\section{Response of the Bender--Wu series for a soft phonon}

\subsection*{Model and question}

The soft optical phonon of KTaO$_3$ is modelled by one polar coordinate $u$, uncoupled from all others, with mass $M$ and potential $Ku^2/2+bu^4$, where $K=M\omega^2>0$ and $b>0$. Measuring length in units of $(\hbar/M\omega)^{1/2}$ and energy in units of $\hbar\omega$ gives
\begin{equation}
H=\frac{p^2}{2}+\frac{x^2}{2}+gx^4,\qquad g=\frac{\hbar b}{M^{1/2}K^{3/2}},
\end{equation}
with the ground-state series
\begin{equation}
E(g)\sim\sum_{n\ge0}E_ng^n=\frac12+\frac34g-\frac{21}{8}g^2+\cdots .
\end{equation}
We assume $M$ = 40 amu, $\hbar\omega$ = 10 meV and $b$ = 4 eV/\AA$^4$, so that $g$ = 0.0437. All numerical results belong to this model.

Stop the series just before the order $N$ at which its large-order form, derived below, has its smallest term. This leaves an energy error $\varepsilon$. In which direction, and by what factor, does $\varepsilon$ change when (i) $M$ rises, (ii) $K$ falls, or (iii) $b$ rises, each by 10\% with the other two fixed, or when (iv) a hydrostatic pressure $P$ = 1 GPa is applied?

Pressure is taken to act through $K$ alone. With an assumed Gr\"uneisen parameter $\gamma=-d\ln\omega/d\ln V$ = 10, where $V$ is the volume, and the bulk modulus $B$ = 220 GPa (compiled value, Tinte 1998), both held constant, $\Delta\ln K=2\gamma P/B$.

\subsection*{Large-order formula}

By the theorems of Simon and of Loeffel and Martin, $E(g)$ is analytic in the plane cut along the negative axis, has the above asymptotic series there, and grows as $|g|^{1/3}$. Cauchy's formula with one subtraction therefore gives
\begin{equation}
E(g)=\frac12+\frac{g}{\pi}\int_0^\infty\frac{\rho(\lambda)\,d\lambda}{\lambda(\lambda+g)},\qquad \rho(\lambda)=\mathrm{Im}\,E(-\lambda+i0).
\end{equation}
Here $\rho\ge0$, because $\mathrm{Im}\,E=\langle x^4\rangle\,\mathrm{Im}\,g$. Expanding $1/(\lambda+g)$ as a finite geometric series yields, for $n,N\ge1$,
\begin{equation}\label{eq:moments}
E_n=\frac{(-1)^{n+1}}{\pi}\int_0^\infty\frac{\rho\,d\lambda}{\lambda^{n+1}},
\end{equation}
\begin{equation}\label{eq:remainder}
R_N\equiv E-\sum_{n=0}^{N-1}E_ng^n=\frac{(-1)^{N+1}g^N}{\pi}\int_0^\infty\frac{\rho\,d\lambda}{\lambda^{N+1}}\,\frac{\lambda}{\lambda+g}.
\end{equation}

Large orders probe small $\lambda$, where $\rho$ is half the rate of escape from the well $x^2/2-\lambda x^4$ at energy $1/2$. Under the barrier, the WKB wave that carries an outgoing flux $C^2$ beyond the outer turning point $x_+$ is
\begin{equation}
\psi=\frac{C}{\sqrt\kappa}\exp\int_x^{x_+}\kappa\,dx',\qquad \kappa^2=x^2-2\lambda x^4-1 .
\end{equation}
Put $x_0=(2\lambda)^{-1/2}$ and $\kappa_0=x(1-x^2/x_0^2)^{1/2}$. For $1\ll x\ll x_0^{1/2}$, the expansion $\kappa\simeq\kappa_0-1/(2\kappa_0)$, integrated up to $x_0\simeq x_+$, gives
\begin{equation}
\int_x^{x_+}\kappa\,dx'\simeq\frac{1}{6\lambda}-\frac{x^2}{2}-\frac12\ln\frac{2x_0}{x}.
\end{equation}
Matching to the oscillator state $\pi^{-1/4}e^{-x^2/2}$ fixes $C^2=2x_0\pi^{-1/2}e^{-1/(3\lambda)}$. Escape to both sides has the rate $2C^2$, so
\begin{equation}
\rho(\lambda)\simeq\sqrt{\frac{2}{\pi\lambda}}\;e^{-1/(3\lambda)},\qquad\lambda\to0 .
\end{equation}
Substituting $t=1/(3\lambda)$ in Eq.~\eqref{eq:moments} gives the Bender--Wu formula
\begin{equation}\label{eq:BW}
E_n\simeq(-1)^{n+1}\frac{\sqrt6}{\pi^{3/2}}\,3^n\,\Gamma\!\left(n+\tfrac12\right),\qquad n\to\infty .
\end{equation}

\subsection*{Prediction by reasoning}

Let $s=1/(3g)\gg1$. With the coefficients of Eq.~\eqref{eq:BW}, successive terms have the ratio $(n+\frac12)/s$ in magnitude, so the order $N$ of the smallest of these terms is the integer nearest $s$. Stirling's formula gives that term the magnitude $(2\sqrt3/\pi)e^{-s}$. The integrand of Eq.~\eqref{eq:remainder} then concentrates at $\lambda\simeq1/(3N)\simeq g$, where $\lambda/(\lambda+g)\simeq1/2$. Hence
\begin{equation}\label{eq:error}
\varepsilon=\hbar\omega|R_N|\simeq\frac{\sqrt3}{\pi}\,\hbar\omega\,e^{-s},\qquad s=\frac{M^{1/2}K^{3/2}}{3\hbar b}.
\end{equation}

The error is thus governed by tunnelling in the potential with $b$ reversed in sign. A heavier mass or a stiffer well suppresses that tunnelling and postpones the divergence; a larger $b$ lowers the barrier and advances it. Changes (i) and (iv) should reduce $\varepsilon$, and (ii) and (iii) should increase it. For the sizes, differentiate Eq.~\eqref{eq:error}:
\begin{equation}\label{eq:response}
d\ln\varepsilon=-\frac{s+1}{2}\,d\ln M-\frac{3s-1}{2}\,d\ln K+s\,d\ln b .
\end{equation}
For $s>1$ the stiffness has the largest coefficient in magnitude and the mass the smallest. With $s$ = 7.63 held at its initial value, Eq.~\eqref{eq:response} predicts the factors (i) 0.66, (ii) 3.2, (iii) 2.1 and (iv) 0.37.

\subsection*{Calculation}

Insert $\psi=e^{-x^2/2}\sum_{n,j}c_{n,j}g^nx^{2j}$ into the Schr\"odinger equation, with $c_{0,0}=1$, $c_{n,0}=0$ for $n\ge1$, and $c_{n,j}=0$ outside $0\le j\le2n$. Equating powers gives
\begin{equation}
2j\,c_{n,j}=(j+1)(2j+1)\,c_{n,j+1}-c_{n-1,j-2}+\sum_{k=1}^{n-1}E_kc_{n-k,j},
\end{equation}
which is solved downward from $j=2n$ to $j=1$, and $E_n=-c_{n,1}$. The ratio of these coefficients to Eq.~\eqref{eq:BW} is 0.776 at $n=8$ and 0.867 at $n=12$. Quadratic extrapolation in $1/n$ through $n=10,11,12$ gives the limit 1.01.

Diagonalising $H$ in the lowest 20 even oscillator states supplies $E(g)$, and subtracting the partial sum supplies $\varepsilon$. The initial parameters give $\varepsilon_0$ = 0.00199 meV, against 0.00268 meV from Eq.~\eqref{eq:error}. In the table, each method is normalised to its own initial value.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $s$ & $N$ & $\varepsilon/\varepsilon_0$, Eq.~\eqref{eq:error} & $\varepsilon/\varepsilon_0$, diagonalisation\\
\hline
none & 7.63 & 8 & 1 & 1\\
(i) heavier mass & 8.00 & 8 & 0.657 & 0.667\\
(ii) softer well & 6.52 & 7 & 2.89 & 2.72\\
(iii) larger $b$ & 6.94 & 7 & 2.00 & 1.91\\
(iv) pressure & 8.75 & 9 & 0.343 & 0.360\\
\hline
\end{tabular}
\end{center}

All four signs are as predicted, and $|\ln(\varepsilon/\varepsilon_0)|$ decreases in the predicted order (ii), (iii), (i). The calculated factors depart from those of Eq.~\eqref{eq:error} by at most 5.9\%. Softening the well by 10\% multiplies the first-order energy shift $3g\hbar\omega/4\propto b/(MK)$ by 1.11, but multiplies the truncation error $\varepsilon$ by 2.72.

The prediction of Eq.~\eqref{eq:error} (curves) is compared with the four diagonalisation results (points) in the figure, where one of $M$, $K$ and $b$ is varied with the other two fixed, starting from $s$ = 7.63, and each method is normalised to its own initial value. The error falls with $M$ and $K$ and rises with $b$, and near the initial values it responds most steeply to $K$ and least to $M$. The pressure of 1 GPa multiplies $K$ by 1.095, so its point lies close to the stiffness curve, on the side opposite to the softer well.

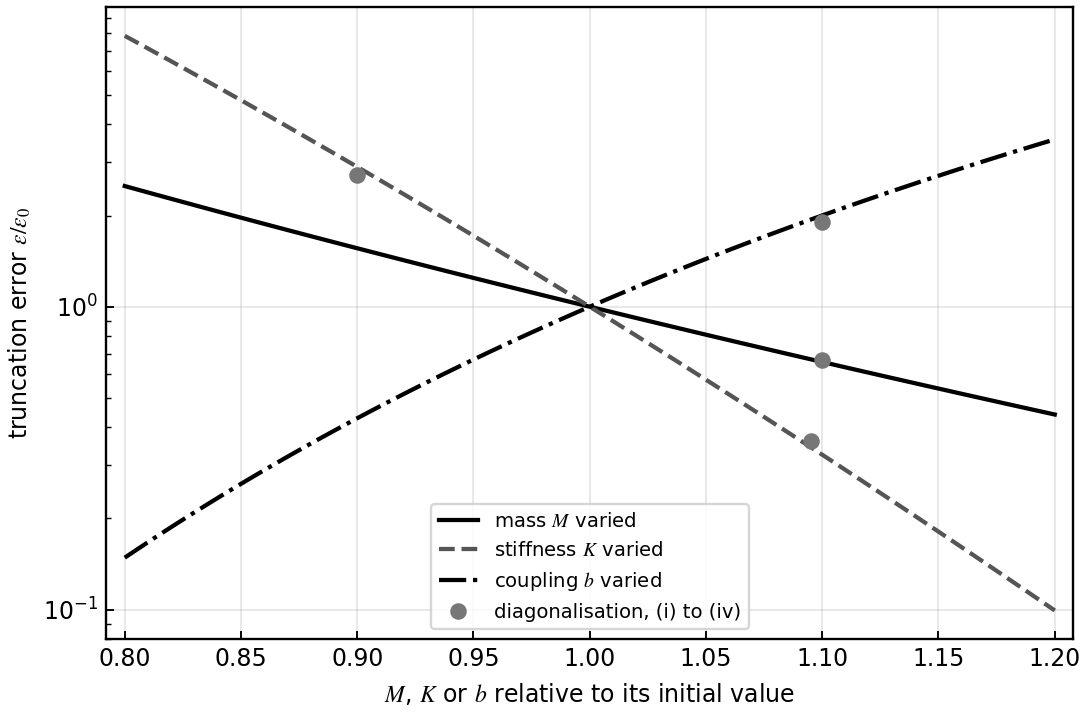

